# Flexural phonons in a monolayer: selection rule and scattering rate

**Conventions.**

- The sheet lies at $z=0$, has area $A$, mass per area $\rho$ and bending rigidity $\kappa$, and carries no tension.
- Its height is $h(\mathbf r)=\sum_{\mathbf q}h_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}$ with $h_{-\mathbf q}=h_{\mathbf q}^*$. The bending energy is $\tfrac{A}{2}\sum_{\mathbf q}\kappa q^4|h_{\mathbf q}|^2$, so the flexural (ZA) branch has $\omega_q^2=\kappa q^4/\rho$.
- $e>0$ is the elementary charge. A gate field $F$ along $+z$ gives an electron the potential energy $eFz$.
- Carriers occupy isotropic parabolic valleys, $E=\hbar^2k^2/2m$. Scattering conserves valley and spin.
- $T$ is the temperature and $k_B$ the Boltzmann constant.

## Problem 1. The mirror selection rule

The crystal is symmetric under the horizontal mirror $\sigma_h$: $z\to-z$. Show that one ZA phonon cannot scatter a carrier within a nondegenerate, isolated band. What does the argument say about other processes?

**Solution.** The mirror leaves an in-plane wavevector unchanged. Each state of the band is therefore an eigenstate,

$$\sigma_h|\mathbf k\rangle=\eta|\mathbf k\rangle,\qquad |\eta|=1 .$$

The eigenvalue can take two discrete values: $\pm1$ without spin, $\pm i$ with spin. It is continuous along a connected isolated band, hence constant there.

The ZA displacement pattern is odd under $\sigma_h$, and so is the first-order change $\delta V$ of the crystal potential:

$$\sigma_h\,\delta V\,\sigma_h^\dagger=-\delta V .$$

Insert $\sigma_h^\dagger\sigma_h=1$ on both sides of $\delta V$:

$$M=\langle\mathbf k'|\delta V|\mathbf k\rangle=-\eta'^*\eta\,M .$$

Within one band $\eta'=\eta$, so $M=-M$ and

$$M=0 .$$

Two processes escape the rule:

- Between bands of opposite $\eta$, the factor $-\eta'^*\eta$ equals $+1$. The mirror sets no constraint.
- An operator of second order in the ZA displacement is even. Two-phonon scattering within the band is not forbidden by this argument.

The rest of these notes treats the one-phonon process.

## Problem 2. What a gate field adds

A perpendicular field $F$ breaks the mirror. Find the first-order energy change of a carrier when the sheet is displaced rigidly by $h$. Assume that the carrier is bound to the sheet in the $z$ direction and that leakage to the gates can be left out.

**Solution.** With the sheet displaced, and $m_0$ the bare electron mass,

$$H(h)=\frac{p^2}{2m_0}+V(\mathbf r,z-h)+eFz .$$

Measure height from the sheet, $z=z'+h$:

$$H(h)=\frac{p^2}{2m_0}+V(\mathbf r,z')+eFz'+eFh .$$

The first three terms are the Hamiltonian of the undisplaced sheet. Hence

$$E(h)=E(0)+eFh .$$

First-order perturbation theory in $h$ gives the same slope as a diagonal matrix element:

$$-\Big\langle\frac{\partial V}{\partial z}\Big\rangle=eF .$$

This is the force balance of a bound state: the crystal holds the electron against the gate field.

Two checks:

- At $F=0$ the slope vanishes, as Problem 1 requires.
- The mirror maps $(h,F)$ to $(-h,-F)$ and leaves $eFh$ unchanged.

For a height that varies slowly in the plane, the lowest order in $q$ is the local potential energy

$$U_0(\mathbf r)=eF\,h(\mathbf r).$$

It is the same for every carrier, so the carriers can screen it.

## Problem 3. Screening turns the coupling into $Dq$

The sheet holds a mean carrier density $n$, neutralised by fixed charges in the sheet. Two distant gates supply the same field $F$ on both sides. Treat the sheet as thin, surrounded by vacuum, with its carriers as the polarisable charge. They respond statically, with compressibility $\chi=\partial n/\partial\mu$, where $\mu$ is the chemical potential. Find the screened coupling and the change of the bending energy.

**Solution.** *Coulomb energy.* A density wave of amplitude $\nu$ has a potential that decays as $e^{-q|z|}$ on either side. The jump of the field at the sheet fixes its amplitude. The resulting potential energy of an electron is $v_q\nu$ with

$$v_q=\frac{e^2}{2\varepsilon_0q}.$$

*Energy of one wave.* For real amplitudes $h$ and $\nu$ of the same wave, and up to a common factor from averaging over the plane,

$$u=\tfrac12\kappa q^4h^2+eFh\nu+\tfrac12\Big(v_q+\frac1\chi\Big)\nu^2 .$$

Setting $\partial u/\partial\nu=0$ gives

$$\nu=-\frac{eFh}{v_q+1/\chi}.$$

*Screened potential.* Add the Coulomb part to the bare one:

$$U=eFh+v_q\nu=eFh\,\frac{q}{q+q_s},\qquad q_s=\frac{e^2\chi}{2\varepsilon_0}.$$

For $q\ll q_s$ this becomes

$$U=D\,q\,h,\qquad D=\frac{eF}{q_s}.$$

$D$ is an energy and is odd in $F$.

*Bending energy.* Put $\nu$ back into $u$:

$$u=\frac{h^2}{2}\left[\kappa q^4-\frac{2\varepsilon_0F^2q}{1+q/q_s}\right].$$

The field softens the sheet at long wavelengths. The bracket is positive when $q>q_*$, with

$$q_*=\left(\frac{2\varepsilon_0F^2}{\kappa}\right)^{1/3}.$$

The law $\omega_q^2=\kappa q^4/\rho$ therefore requires a lower cutoff $q_c$ with $q_c^3\gg q_*^3$. 

*Compressibility.* Let $g$ be the number of equivalent valleys times spins, and $\chi_0=gm/(2\pi\hbar^2)$ the density of states. Measured from the band edge,

$$n=\chi_0k_BT\ln\!\left(1+e^{\mu/k_BT}\right).$$

Differentiating, and eliminating $\mu$,

$$\chi=\chi_0\left(1-e^{-n/(\chi_0k_BT)}\right).$$

## Problem 4. The thermal matrix element

Take the coupling $Dqh_{\mathbf q}$ and $\hbar\omega_q\ll k_BT$. Find the squared matrix element for $\mathbf k\to\mathbf k+\mathbf q$, summed over absorption and emission.

**Solution.** The quantised height is

$$h_{\mathbf q}=\sqrt{\frac{\hbar}{2\rho A\omega_q}}\left(b_{\mathbf q}+b_{-\mathbf q}^\dagger\right).$$

Absorbing a phonon $\mathbf q$ carries the weight $N_q$. Emitting a phonon $-\mathbf q$ carries the weight $N_q+1$. Their sum is

$$|M_q|^2=D^2q^2\,\frac{\hbar(2N_q+1)}{2\rho A\omega_q}.$$

For $\hbar\omega_q\ll k_BT$ the Bose function gives $2N_q+1\to2k_BT/\hbar\omega_q$. Then

$$|M_q|^2=\frac{D^2q^2k_BT}{\rho A\omega_q^2}=\frac{D^2k_BT}{\kappa q^2A}.$$

The mass density has cancelled. The mean square height grows as $q^{-4}$ toward small $q$, and the coupling removes two of these powers.

## Problem 5. The total rate

Treat the scattering as elastic, $\hbar\omega_q\ll E$. Admit phonons with $q\ge q_c$, where $q_c<2k$. Find the total rate out of a state $\mathbf k$, without any reduction by occupied final states.

**Solution.** Fermi's golden rule reads

$$\Gamma=\frac{2\pi}{\hbar}\,\frac{A}{(2\pi)^2}\int k'\,dk'\,d\theta\,|M_q|^2\,\delta(E_{k'}-E_k).$$

The radial integral gives $k/(dE/dk)=m/\hbar^2$ and sets $k'=k$. For a scattering angle $\theta$,

$$q=2k\sin(\theta/2),\qquad q^2=2k^2(1-\cos\theta).$$

The cutoff excludes angles below $\theta_c=2\arcsin(q_c/2k)$, and likewise above $2\pi-\theta_c$. The angular integral is

$$\int_{\theta_c}^{2\pi-\theta_c}\frac{d\theta}{4k^2\sin^2(\theta/2)}=\frac{1}{k^2}\cot\frac{\theta_c}{2}=\frac1{k^2}\sqrt{\frac{4k^2}{q_c^2}-1}.$$

Collecting factors,

$$\Gamma=\frac{mD^2k_BT}{2\pi\hbar^3\kappa k^2}\sqrt{\frac{4k^2}{q_c^2}-1}.$$

For $q_c\ll2k$,

$$\Gamma\to\frac{mD^2k_BT}{\pi\hbar^3\kappa k\,q_c}.$$

With $D$ and $\kappa$ held constant, the total rate diverges as $1/q_c$. The divergence comes from forward scattering, $\theta\to0$ and $\theta\to2\pi$.

## Problem 6. The transport rate

Find the rate at which the same collisions relax a current.

**Solution.** Let $W_{\mathbf k\mathbf k'}$ be the symmetric elastic transition rate. Occupation factors cancel between in- and out-scattering, and the collision term is

$$\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}\left(f_{\mathbf k'}-f_{\mathbf k}\right).$$

A current along $x$ corresponds to a deviation proportional to $\cos\varphi_{\mathbf k}$, where $\varphi_{\mathbf k}$ is the direction of $\mathbf k$. Since $W$ depends on the angle through $\cos\theta$, the part odd in $\theta$ integrates to zero. The deviation decays at the rate

$$\frac1{\tau_{tr}}=\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}(1-\cos\theta).$$

The new factor cancels the angular dependence of $1/q^2$:

$$\frac{1-\cos\theta}{q^2}=\frac1{2k^2}.$$

The allowed angles span $2\pi-2\theta_c$. Hence

$$\frac1{\tau_{tr}}=\frac{mD^2k_BT}{2\hbar^3\kappa k^2}\left[1-\frac2\pi\arcsin\frac{q_c}{2k}\right].$$

With $D$ and $\kappa$ constant, the limit $q_c\to0$ is finite:

$$\boxed{\frac1{\tau_{tr}}=\frac{mD^2k_BT}{2\hbar^3\kappa k^2}=\frac{D^2k_BT}{4\hbar\kappa E}}$$

At fixed energy the mass enters through $D$ alone. For $q_c\ll2k$, the total rate exceeds the transport rate by the factor $2k/(\pi q_c)$.

## Problem 7. A gated MoS$_2$ sheet

Apply the results to a model MoS$_2$ monolayer between two gates.

| Given quantity | Value |
|---|---|
| temperature $T$ | 300 K |
| gate field $F$ at the sheet | 0.05 V/nm |
| carrier density $n$ | 10¹³ cm$^{-2}$ |
| carrier wavevector $k$ | 0.5 nm$^{-1}$ |
| phonon cutoff $q_c$ | 0.1 nm$^{-1}$ |
| atomic masses of Mo and S | 95.95 and 32.06 amu |

Assumed model parameters are $m=$ 0.5 $m_e$, with $m_e$ the free-electron mass, $\kappa=$ 10 eV and $g=$ 4. The sheet takes the in-plane lattice constant of bulk 2H MoS$_2$, $a=$ 3.16 Å (compiled value at 300 K, arXiv:1605.07067).

**(a)** Find $\rho$ and check the conditions on the phonon energy.

**Solution.** The hexagonal cell has the area $\sqrt3a^2/2$ and holds one Mo and two S atoms:

$$\rho=\frac{2(M_{\rm Mo}+2M_{\rm S})}{\sqrt3\,a^2}.$$

This gives $\rho=$ 3.07 × 10⁻⁶ kg/m². The largest phonon energy in the elastic problem belongs to backscattering, $q=2k$. It is 0.475 meV. The carrier energy is 19.0 meV and $k_BT$ is 25.9 meV. The phonon energy is thus a fraction 0.0249 of $E$ and 0.0184 of $k_BT$. The elastic and thermal conditions of Problems 4 and 5 hold to leading order in these fractions.

**(b)** Find the coupling $D$ and check the cutoff.

**Solution.** The compressibility of Problem 3 gives $q_s=$ 22.8 nm$^{-1}$. The largest ratio $q/q_s$ is $2k/q_s=$ 0.0438, so the linear form is the leading term. The coupling is

$$D=\frac{eF}{q_s},$$

which equals 2.19 meV.

The softening scale is $q_*=$ 0.0302 nm$^{-1}$, below the cutoff. At $q_c$ the field lowers the bending term by at most the fraction $(q_*/q_c)^3=$ 0.0276. At larger $q$ the fraction is smaller.

**(c)** Find both rates, and show how they depend on the cutoff.

**Solution.** Insert $D$ into the formulas of Problems 5 and 6:

| $q_c$ (nm$^{-1}$) | $\Gamma$ (s$^{-1}$) | $1/\tau_{tr}$ (s$^{-1}$) |
|---|---|---|
| 0.1 | 7.84 × 10⁸ | 2.32 × 10⁸ |
| 0.2 | 3.86 × 10⁸ | 2.16 × 10⁸ |
| 0.4 | 1.80 × 10⁸ | 1.83 × 10⁸ |

Doubling the first cutoff multiplies $\Gamma$ by 0.492 and $1/\tau_{tr}$ by 0.931. The boxed formula, without a cutoff, gives 2.47 × 10⁸ s$^{-1}$. At the first cutoff the transport time is 4.32 ns.

The scattering rate, both total and transport, is plotted against the cutoff $q_c$ for $k=$ 0.5 nm$^{-1}$, $F=$ 0.05 V/nm, $n=$ 10¹³ cm$^{-2}$ and $T=$ 300 K. Toward small $q_c$ the total rate $\Gamma$ climbs steeply, while $1/\tau_{tr}$ rises only gently and approaches its value without a cutoff.

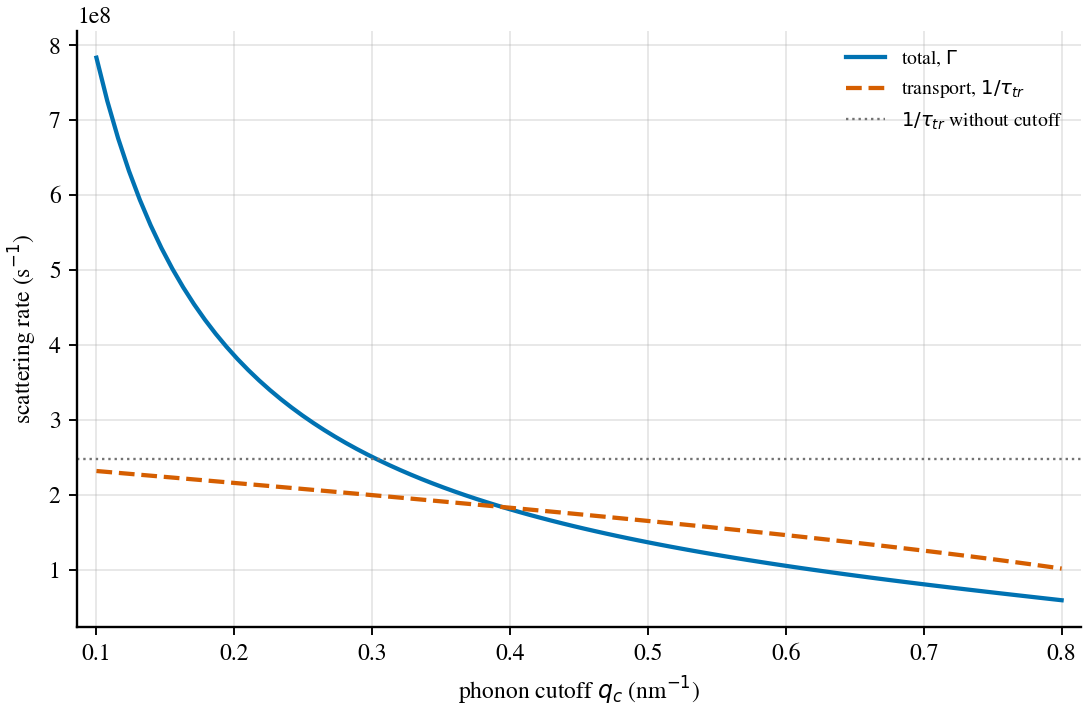

**(d)** How much do the full screening factor and the softening change the transport rate?

**Solution.** Keep both expressions of Problem 3 in full. The integrand of the transport rate is then multiplied by

$$G(q)=\frac{1}{(1+q/q_s)^2}\left[1-\frac{q_*^3}{q^3(1+q/q_s)}\right]^{-1}.$$

The transport rate at the first cutoff changes by the factor

$$R=\frac{1}{2\pi-2\theta_c}\int_{\theta_c}^{2\pi-\theta_c}G\big(2k\sin(\theta/2)\big)\,d\theta .$$

The integral gives $R=$ 0.945.

**(e)** How does the rate depend on the gate field?

**Solution.** With $D=eF/q_s$ the boxed result reads

$$\frac1{\tau_{tr}}=\frac{m\,e^2F^2k_BT}{2\hbar^3\kappa k^2q_s^2}.$$

At fixed $n$ and $T$ the screening wavevector $q_s$ is fixed, and the rate grows as $F^2$. Reversing the field changes the sign of $D$ and leaves the rate unchanged. At $F=0$ the rate vanishes, and the selection rule of Problem 1 is restored.